## Problem

A silicon test diode from a PIN process has a heavily doped p-type emitter and a long, uniformly doped n-type base. It is held at 400 K and carries a forward current $I=$ 0.1 mA. The following parameters are assumed for a model of this diode:

| Quantity | Assumed value |
|---|---|
| Saturation current $I_0$ at the stated temperature | 1 nA |
| Hole lifetime $\tau$ in the base | 1 µs |
| Hole diffusion coefficient $D$ | 10 cm²/s |
| Junction area $A$ | 0.001 cm² |
| Donor density $N_D$ | 10¹⁶ cm⁻³ |
| Base length $W$ | 300 µm |

**Premises.** The base is quasi-neutral, and holes move in it by diffusion alone. Electron injection into the emitter, recombination and transit time in the depletion layer, and series resistance are neglected. Each generation or recombination event is independent and adds or removes one hole. The hole density at the base edge follows the junction voltage as $p(0)=p_0e^{qV/kT}$, where $p_0$ is the equilibrium density.

**Conventions.** Forward current is positive. Spectral densities are one-sided ($f>0$), phasors vary as $e^{i\omega t}$ with $\omega=2\pi f$, and square roots have a positive real part.

(a) Verify low injection and the long-base condition.

(b) Derive the junction conductance $g(f)$.

(c) Derive the spectral density $S_I(f)$ of the short-circuit noise current.

(d) Evaluate $g$ and $S_I$ in the low-frequency limit and at 0.1, 1 and 10 MHz.

(e) Find the frequency at which $S_I$ is twice its low-frequency limit.

## Solution

### (a) Steady state

Let $x$ run from the depletion edge into the base. The steady diffusion equation $Dp''=(p-p_0)/\tau$ gives, for a long base,

$$p(x)=p_0+\Delta\,e^{-x/L},\qquad L=\sqrt{D\tau},\qquad \Delta=p_0\left(e^{qV/kT}-1\right).$$

The hole current at $x=0$ is

$$I=\frac{qAD\Delta}{L}=I_0\left(e^{qV/kT}-1\right),\qquad I_0=\frac{qADp_0}{L}.$$

The data give $L=$ 31.6 µm. The excess density at the edge is

$$\Delta=\frac{IL}{qAD},$$

which equals 1.97 × 10¹⁴ cm⁻³, so $\Delta/N_D=$ 0.0197. This is low injection. At the far contact the exponential has fallen to $e^{-W/L}=$ 7.58 × 10⁻⁵, so the base is treated as a half-line.

### (b) Conductance

A small voltage phasor $v$ changes the edge density by $\delta p(0)=(qv/kT)\,p(0)$. In the base,

$$i\omega\,\delta p=D\,\delta p''-\frac{\delta p}{\tau}
\quad\Rightarrow\quad
\delta p=\delta p(0)\,e^{-\kappa x},\qquad \kappa=\frac{\sqrt{1+i\omega\tau}}{L}.$$

The current phasor is $qAD\kappa\,\delta p(0)$. Since $qADp(0)/L=I+I_0$, the diffusion admittance has the real part

$$g(f)=g_0\,r(f),\qquad g_0=\frac{q(I+I_0)}{kT},\qquad r=\operatorname{Re}\sqrt{1+i\omega\tau}.$$

A lossless depletion capacitance in parallel adds a susceptance and leaves $g$ unchanged. Squaring the root and separating real and imaginary parts gives

$$r=\sqrt{\frac{1+\sqrt{1+\omega^2\tau^2}}{2}}.$$

### (c) Noise current

**Diffusion source.** Represent diffusion by hops between planes a distance $\ell$ apart, with rate $\nu$ in each direction and $D=\nu\ell^2$. Hops to the right and to the left across one interface are independent Poisson processes. Each has a spectral density of twice its rate, and as $\ell\to0$ the sum approaches $4\nu pA\ell$. Division by $A^2$ gives the spectrum of the random flux density $\eta$. With $\delta_{jj'}\to\ell\,\delta(x-x')$,

$$S_\eta(x,x')=\frac{4Dp(x)}{A}\,\delta(x-x').$$

**Generation and recombination source.** Recombination occurs at the rate $p/\tau$ per volume and generation at $p_0/\tau$. Their random net rate $\gamma$ has

$$S_\gamma(x,x')=\frac{2[p(x)+p_0]}{\tau A}\,\delta(x-x').$$

**Transfer to the junction.** The fluctuation obeys

$$D\,\delta p''-D\kappa^2\,\delta p+\gamma-\eta'=0.$$

With the junction voltage held fixed, $\delta p(0)=0$. Multiply by $e^{-\kappa x}$ and integrate by parts over the base. The total fluctuating flux density at $x=0$ becomes

$$-D\,\delta p'(0)+\eta(0)=\kappa\int_0^\infty e^{-\kappa x}\eta\,dx-\int_0^\infty e^{-\kappa x}\gamma\,dx .$$

Multiplication by $qA$ gives the short-circuit noise current. The two sources are independent, so their spectra add. With $a=\operatorname{Re}\kappa=r/L$,

$$S_I=q^2A\int_0^\infty e^{-2ax}\left[4D|\kappa|^2p+\frac{2(p+p_0)}{\tau}\right]dx .$$

The real part of $\kappa^2$ is $1/L^2$, hence $|\kappa|^2=2a^2-1/L^2$. Also $1/\tau=D/L^2$. Insert $p(x)$ and collect terms:

- The $p_0$ terms give $\dfrac{4D(2a^2-1/L^2)+4D/L^2}{2a}\,p_0=4Da\,p_0$.
- The $\Delta$ terms give $\dfrac{4D(2a^2-1/L^2)+2D/L^2}{2a+1/L}\,\Delta=\left(4Da-\dfrac{2D}{L}\right)\Delta$.

Therefore

$$S_I=4q(I+I_0)\,r-2qI,$$

or, in terms of the conductance,

$$\boxed{S_I(f)=4kT\,g(f)-2qI}$$

At $I=0$ this is the Nyquist result $4kTg$. For $f\to0$, $r\to1$ and $S_I\to2q(I+2I_0)$.

### (d) Numerical values

The thermal voltage is $kT/q=$ 34.5 mV, so $g_0=$ 2.90 mS.

At 10 MHz, $\omega\tau=$ 62.8 and $r=$ 5.65. The two terms of the noise formula are

- $4kTg=$ 3.62 × 10⁻²² A²/Hz,
- $2qI=$ 3.20 × 10⁻²³ A²/Hz.

Their difference is $S_I=$ 3.30 × 10⁻²² A²/Hz. The same steps give the other rows:

| $f$ (MHz) | $r$ | $g$ (mS) | $S_I$ (A²/Hz) | $S_I/(2qI)$ |
|---|---|---|---|---|
| $\to0$ | 1 | 2.90 | 3.20 × 10⁻²³ | 1.00 |
| 0.1 | 1.04 | 3.03 | 3.49 × 10⁻²³ | 1.09 |
| 1 | 1.92 | 5.57 | 9.09 × 10⁻²³ | 2.84 |
| 10 | 5.65 | 16.4 | 3.30 × 10⁻²² | 10.3 |

At 10 MHz the noise-current density is $\sqrt{S_I}=$ 18.2 pA/√Hz.

Compared with the shot-noise level $2qI$ and the Nyquist value $4kTg$, the noise current $S_I$ lies almost on the former at low frequency and approaches the latter at high frequency. The three spectral densities are plotted against frequency for the model diode at $T=$ 400 K and $I=$ 0.1 mA, with $\tau=$ 1 µs.

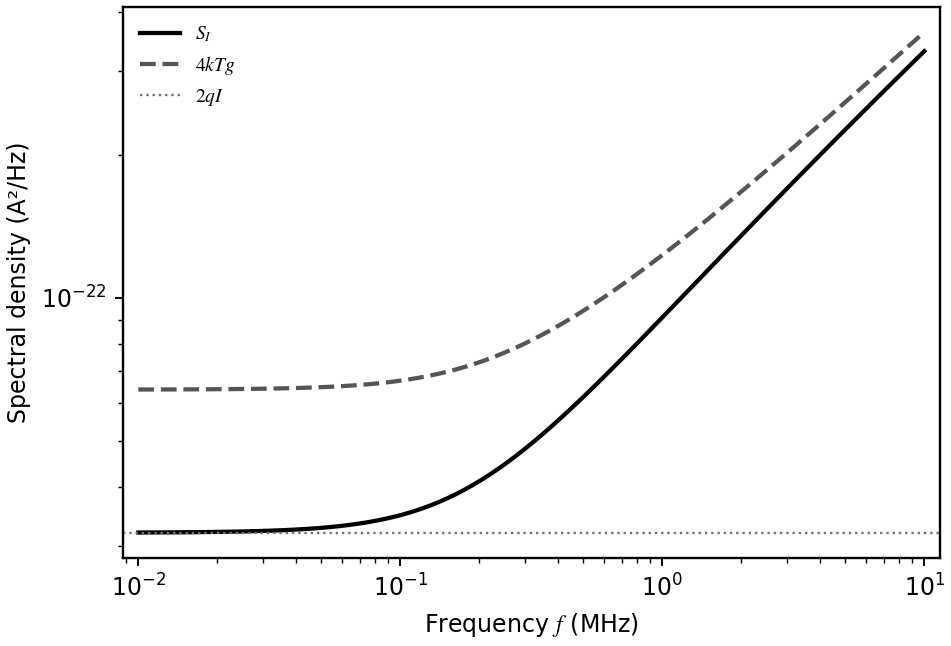

### (e) Doubling frequency

Let $r_d$ and $f_d$ be the values at which $S_I$ equals twice the low-frequency limit:

$$4q(I+I_0)\,r_d-2qI=4q(I+2I_0)
\quad\Rightarrow\quad
r_d=\frac{3I+4I_0}{2(I+I_0)}.$$

The data give $r_d=$ 1.50. From the expression for $r$, $\sqrt{1+\omega^2\tau^2}=2r^2-1$, so

$$\omega_d\tau=2r_d\sqrt{r_d^2-1},\qquad
f_d=\frac{r_d\sqrt{r_d^2-1}}{\pi\tau}.$$

Thus $\omega_d\tau=$ 3.35 and $f_d=$ 0.534 MHz for the model diode.